\section*{Erosion of a finite array: the error of averaging removal rates}

\subsection*{Statement}

A long array strip of width $W$ and metal area fraction $D$ lies in a solid dielectric field, which polishes at the rate $R_0$ far from the strip. The pad distributes its load with the kernel
\begin{equation}
K(x)=\frac{1}{2l}\,e^{-|x|/l},\qquad \int_{-\infty}^{\infty}K(x)\,dx=1,
\label{eq:kernel}
\end{equation}
where $l$ is the planarization length, and the metal carries none of the load. Under the premises listed below, the dielectric at the centre of the strip is removed at the rate
\begin{equation}
R_c=\frac{R_0}{1-Df},\qquad f=1-e^{-W/(2l)}.
\label{eq:result}
\end{equation}
For finite $W$ this is less than the rate $R_0/(1-D)$ of an infinitely wide array: the surrounding field supports the pad and protects the array against erosion.

The following expression for the same rate is \textbf{wrong}:
\begin{equation}
R_w=R_0\left[1+\frac{Df}{1-D}\right]\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
It comes from averaging local removal rates with the kernel, where the load-bearing area fraction has to be averaged. It overstates the central rate, and the central erosion depth $E_c$ that follows from it, by the factors
\begin{equation}
\frac{R_w}{R_c}=1+\frac{D^2f(1-f)}{1-D},\qquad
\frac{E_w}{E_c}=\frac{1-Df}{1-D}.
\label{eq:errors}
\end{equation}
The subscript $w$ marks results of the wrong attempt throughout.

\subsection*{Premises and setting}

\begin{enumerate}
\item The strip occupies $|x|<W/2$ and is infinitely long. Its line pitch is much smaller than $W$ and $l$, so that the pattern is described by its area fraction, with $0<D<1$. Strip and field contain the same dielectric, and the dielectric surface is level at the start.

\item The metal lies recessed below the dielectric, and its support of the pad is set to zero. The load-bearing area fraction is then
\begin{equation}
\rho(x)=\begin{cases}1-D, & |x|<W/2,\\ 1, & |x|>W/2.\end{cases}
\label{eq:rho}
\end{equation}

\item The dielectric obeys Preston's law, $R=k_Ppv$, with $p$ the pressure on the dielectric. The coefficient $k_P$, the sliding speed $v$ and the applied pressure $P$ are uniform. Hence $R_0=k_PPv$ and $R/R_0=p/P$.

\item For any function $g$ write
\begin{equation}
\langle g\rangle_x=\int_{-\infty}^{\infty}K(x-x')\,g(x')\,dx',
\label{eq:average}
\end{equation}
and call the neighbourhood weighted in this way the window at $x$. The pressure $p(x)$ is the one which, acting on all the dielectric in the window, carries the load applied to the window:
\begin{equation}
p(x)\,\langle\rho\rangle_x=P.
\label{eq:balance}
\end{equation}
This balance defines the pad model. It is imposed window by window, and no further balance over the whole wafer is imposed.

\item During the polishing time $t$ the pressures depend on the layout and not on the depth already removed. The rates are then constant, and the erosion, defined as the depth of the dielectric surface below the distant field, is $E(x)=[R(x)-R_0]\,t$.
\end{enumerate}

The setting is a copper array with $W=2$ mm and $D=0.8$, polished for $t=40$ s after the field has been cleared. A hard pad is represented by an assumed planarization length $l=1.5$ mm. The field rate $R_0=0.5$ nm/s and the applied pressure $P=20$ kPa are assumed as well. No property of copper enters, because the metal bears no load, and all numerical results belong to this model.

\subsection*{The wrong attempt}

\emph{Step 1.} In a uniform pattern the applied pressure is concentrated on the fraction $\rho$ of the area, so the dielectric polishes at $R_0/\rho$. Assign to each position the rate that a uniform pattern of its own density would have:
\begin{equation}
R_{\mathrm{loc}}(x)=\frac{R_0}{\rho(x)}=\begin{cases}R_0/(1-D), & |x|<W/2,\\ R_0, & |x|>W/2.\end{cases}
\label{eq:local}
\end{equation}

\emph{Step 2 (wrong).} Argue that the pad smooths the polishing over the length $l$, and take the actual rate to be the smoothed local rate:
\begin{equation}
R_w=\langle R_{\mathrm{loc}}\rangle_0=R_0\left\langle\frac{1}{\rho}\right\rangle_0\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}

\emph{Step 3.} The weight of the strip in the central window is
\begin{equation}
\int_{-W/2}^{W/2}K(x)\,dx=\frac{1}{l}\int_0^{W/2}e^{-x/l}\,dx=1-e^{-W/(2l)}=f,
\label{eq:weight}
\end{equation}
and the field has the remaining weight $1-f$. Therefore
\begin{equation}
R_w=R_0\left[(1-f)+\frac{f}{1-D}\right]=R_0\left[1+\frac{Df}{1-D}\right]\qquad\text{(wrong)},
\label{eq:attempt}
\end{equation}
which is Eq.~\eqref{eq:wrong}. The corresponding erosion is
\begin{equation}
E_w=R_0t\,\frac{Df}{1-D}\qquad\text{(wrong)}.
\label{eq:wrongerosion}
\end{equation}
In the setting $f=0.487$, and the attempt gives the wrong values $R_w=1.47$ nm/s and $E_w=38.9$ nm.

\subsection*{The symptom}

Three limiting checks fail to expose the error. For $W\to0$ the attempt gives the field rate $R_0$. For $W\to\infty$ it gives the uniform-array rate $R_0/(1-D)$. For a sparse array it agrees with Eq.~\eqref{eq:result} to first order in $D$, since
\begin{equation}
\frac{R_w}{R_0}=1+fD+fD^2+\dots,\qquad
\frac{R_c}{R_0}=1+fD+f^2D^2+\dots
\label{eq:series}
\end{equation}

The error shows when the array is made dense at fixed width. As $D\to1$, Eq.~\eqref{eq:attempt} grows without bound, however narrow the strip. Yet the field on both sides is solid and still fills the weight $1-f$ of the central window. Whatever the strip contains, $\langle\rho\rangle_0\ge1-f$, and Eq.~\eqref{eq:balance} gives $p(0)\le P/(1-f)$. The central rate therefore has a ceiling, reached when the field bears the whole load of the window:
\begin{equation}
R(0)\le\frac{R_0}{1-f}=R_0\,e^{W/(2l)}.
\label{eq:ceiling}
\end{equation}
The attempt breaks this ceiling when $Df/(1-D)>f/(1-f)$, that is, when
\begin{equation}
D>\frac{1}{2-f}.
\label{eq:threshold}
\end{equation}
In the setting the threshold is 0.661, and the array lies above it. The ceiling is 0.974 nm/s, against the claimed 1.47 nm/s. The attempt thus predicts a higher pressure with dielectric present between the lines than the field would need with no support from the strip at all.

The central removal rate is plotted against the metal area fraction $D$ for both calculations, with $W=2$ mm, $l=1.5$ mm and $R_0=0.5$ nm/s held fixed. The two curves leave $R_0$ with the same slope and separate as the array becomes denser. The wrong rate $R_w$ crosses the ceiling of 0.974 nm/s at $D=0.661$ and rises ever more steeply, while $R_c$ stays below the ceiling throughout.

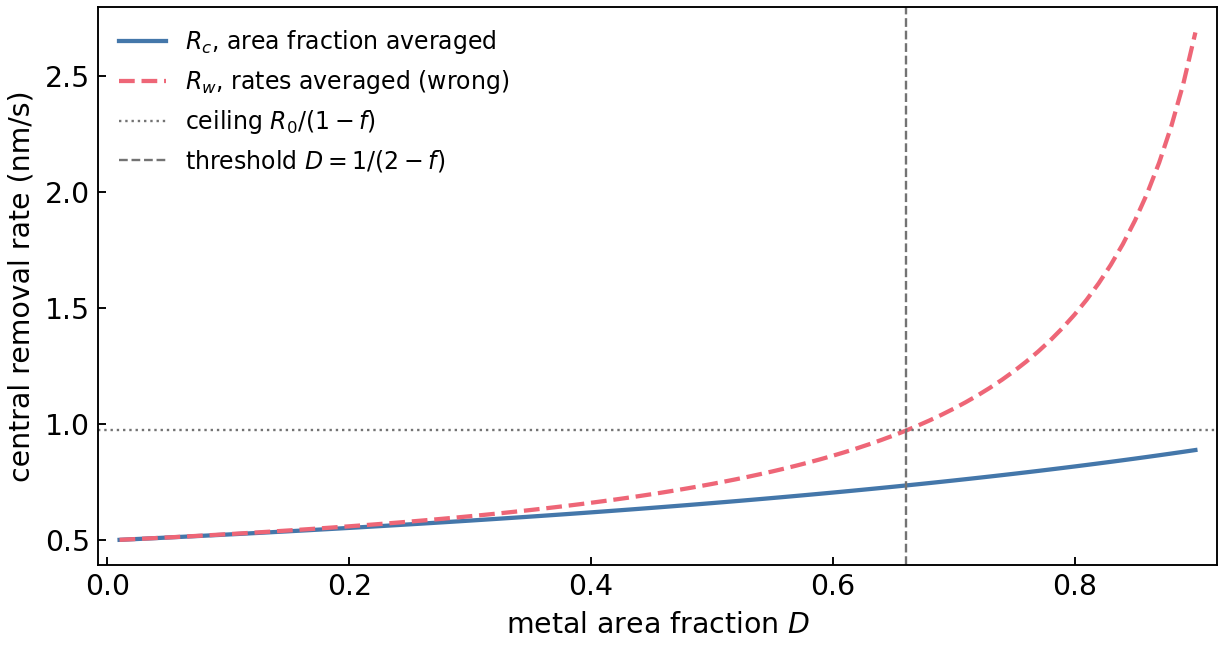

A load count exposes the error at densities below the threshold too. By Preston's law the claimed rate requires the pressure $p_w=PR_w/R_0$. The dielectric fills the weight $(1-f)+f(1-D)=1-Df$ of the central window, so the load it would carry per unit window area is
\begin{equation}
p_w(1-Df)=P\,\frac{(1-D+Df)(1-Df)}{1-D}
=P\left[1+\frac{D^2f(1-f)}{1-D}\right].
\label{eq:load}
\end{equation}
This exceeds $P$ for every finite, nonzero width. In the setting the window would carry 36.0 kPa where 20 kPa is applied.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:faulty}. Step 1 defines a quantity that is correct for a uniform pattern, and Step 3 integrates correctly. Step 2 takes the reciprocal of $\rho$ before averaging, whereas the balance~\eqref{eq:balance} adds up the supporting area first and divides the load by the sum. The attempt has put $\langle1/\rho\rangle$ in the place of $1/\langle\rho\rangle$.

The sign of the error follows from the Cauchy--Schwarz inequality, which applies because $K$ is positive and normalized. For any layout with $\rho>0$,
\begin{equation}
1=\left\langle\sqrt{\rho}\,\frac{1}{\sqrt{\rho}}\right\rangle^{2}
\le\langle\rho\rangle\left\langle\frac{1}{\rho}\right\rangle,
\label{eq:schwarz}
\end{equation}
with equality if and only if $\rho$ is constant over the window. The averaged rate is therefore too high whenever the window contains different densities. In the limits $W\to0$ and $W\to\infty$ the whole weight falls on a single density, which is why the attempt passes those two checks.

The fault can also be located in the weights. Since $\rho R_{\mathrm{loc}}=R_0$ at every point, the balance can be written as
\begin{equation}
R(x)=\frac{R_0}{\langle\rho\rangle_x}
=\frac{\langle\rho R_{\mathrm{loc}}\rangle_x}{\langle\rho\rangle_x}.
\label{eq:weighted}
\end{equation}
Local rates may thus be averaged if each is weighted by the dielectric area on which it acts. The strip then enters the central window with its share of the load-bearing area,
\begin{equation}
S=\frac{f(1-D)}{1-Df},
\label{eq:share}
\end{equation}
which is smaller than $f$. Equation~\eqref{eq:faulty} uses $f$, and so credits the high dielectric rate of the array to the whole strip, including the area occupied by metal. In the setting the strip receives the weight 0.487 where it should receive 0.159.

\subsection*{The mended derivation}

The quantity to be averaged is the area fraction~\eqref{eq:rho}. It equals $1$ minus $D$ times the indicator function of the strip, so
\begin{equation}
\langle\rho\rangle_x=1-D\,F(x),\qquad
F(x)=\int_{-W/2}^{W/2}K(x-x')\,dx'.
\label{eq:rhoeff}
\end{equation}
For a point inside the strip, split the integral at $x'=x$:
\begin{equation}
F(x)=\tfrac12\left[1-e^{-(W/2+x)/l}\right]+\tfrac12\left[1-e^{-(W/2-x)/l}\right].
\label{eq:split}
\end{equation}
For a point outside, $x-x'$ keeps one sign, and the integral is $\tfrac12[e^{-(|x|-W/2)/l}-e^{-(|x|+W/2)/l}]$. Collecting the exponentials gives
\begin{equation}
F(x)=\begin{cases}
1-e^{-W/(2l)}\cosh(x/l), & |x|\le W/2,\\[2pt]
\sinh\!\big(W/(2l)\big)\,e^{-|x|/l}, & |x|\ge W/2.
\end{cases}
\label{eq:profile}
\end{equation}
The two branches meet at the edge of the strip with the value $\tfrac12(1-e^{-W/l})$. The balance~\eqref{eq:balance} now fixes the pressure, and Preston's law the rate:
\begin{equation}
p(x)=\frac{P}{1-DF(x)},\qquad R(x)=\frac{R_0}{1-DF(x)}.
\label{eq:rate}
\end{equation}
Both branches of $F$ decrease with $|x|$, so the rate is greatest at the centre. There $F(0)=f$, and
\begin{equation}
R_c=\frac{R_0}{1-D\left[1-e^{-W/(2l)}\right]},
\label{eq:final}
\end{equation}
which proves Eq.~\eqref{eq:result}. Both symptoms are gone: the central window carries the load $p(0)(1-Df)=P$, and as $D\to1$ the rate approaches the ceiling~\eqref{eq:ceiling} from below.

The central erosion and its limit for an infinitely wide array are
\begin{equation}
E_c=R_0t\,\frac{Df}{1-Df},\qquad
E_\infty=R_0t\,\frac{D}{1-D}.
\label{eq:erosion}
\end{equation}
Their ratio measures the protection that the field gives:
\begin{equation}
\frac{E_c}{E_\infty}=\frac{f(1-D)}{1-Df}=S.
\label{eq:protection}
\end{equation}
A finite array suffers the fraction of the infinite-array erosion that equals its share~\eqref{eq:share} of the load-bearing area. The attempt gives $E_w/E_\infty=f$, and so misses the dependence of the protection on density.

Solving Eq.~\eqref{eq:protection} for $f$ gives $f=S/(1-D+DS)$. The width at which the erosion reaches a chosen fraction $S$ of $E_\infty$ is therefore
\begin{equation}
W=2l\,\ln\!\left[1+\frac{S}{(1-D)(1-S)}\right].
\label{eq:width}
\end{equation}
For $S=1/2$ this is $2l\ln[(2-D)/(1-D)]$, whereas the attempt gives $2l\ln2$ at every density.

\subsection*{Size of the error}

The ratio $R_w/R_c=(R_w/R_0)(1-Df)$ is the bracket in Eq.~\eqref{eq:load}. Dividing Eq.~\eqref{eq:wrongerosion} by the first of Eqs.~\eqref{eq:erosion} gives $E_w/E_c=(1-Df)/(1-D)$. This proves Eqs.~\eqref{eq:errors}.

For the copper array of width 2 mm the averaged load-bearing fraction at the centre is $1-Df=0.611$, and an infinitely wide array would erode by 80 nm. The two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended & Wrong attempt\\
\hline
Central pressure (kPa) & 32.7 & 58.9\\
Central rate (nm/s) & 0.819 & 1.47\\
Central erosion (nm) & 12.7 & 38.9\\
Fraction of $E_\infty$ & 0.159 & 0.487\\
Width for $E_\infty/2$ (mm) & 5.38 & 2.08\\
\hline
\end{tabular}
\end{center}

The attempt overstates the central rate by 79.9\,\% and the erosion by a factor of 3.05, or by 26.2 nm. The relative error is larger for the erosion because the same absolute error in rate is compared with the excess $R_c-R_0$ instead of with $R_c$.

The two errors depend differently on width. The rate ratio contains $f(1-f)$ and peaks at $f=1/2$, that is, at $W=2l\ln2$, where
\begin{equation}
\left(\frac{R_w}{R_c}\right)_{\max}=1+\frac{D^2}{4(1-D)}.
\label{eq:peak}
\end{equation}
With the assumed pad this width is 2.08 mm and the peak ratio is 1.80, so the array of the setting lies close to the worst case for the rate. The erosion ratio falls monotonically with $f$, from $1/(1-D)$ for a very narrow strip to $1$ for a very wide one. At the same $D$ and $l$ the values are:

\begin{center}
\begin{tabular}{ccccc}
\hline
$W$ (mm) & $R_c/R_0$ & $R_w/R_0$ (wrong) & $R_w/R_c$ & $E_w/E_c$\\
\hline
0.1 & 1.027 & 1.131 & 1.101 & 4.869\\
0.5 & 1.140 & 1.614 & 1.416 & 4.386\\
2 & 1.637 & 2.946 & 1.799 & 3.054\\
5 & 2.848 & 4.244 & 1.490 & 1.756\\
20 & 4.975 & 4.995 & 1.004 & 1.005\\
\hline
\end{tabular}
\end{center}

As the strip narrows, the wrong and the mended rate both tend to $R_0$, while the ratio of the erosion depths tends to $1/(1-D)=5.0$. The relative error in erosion is thus greatest for the arrays that the field protects most.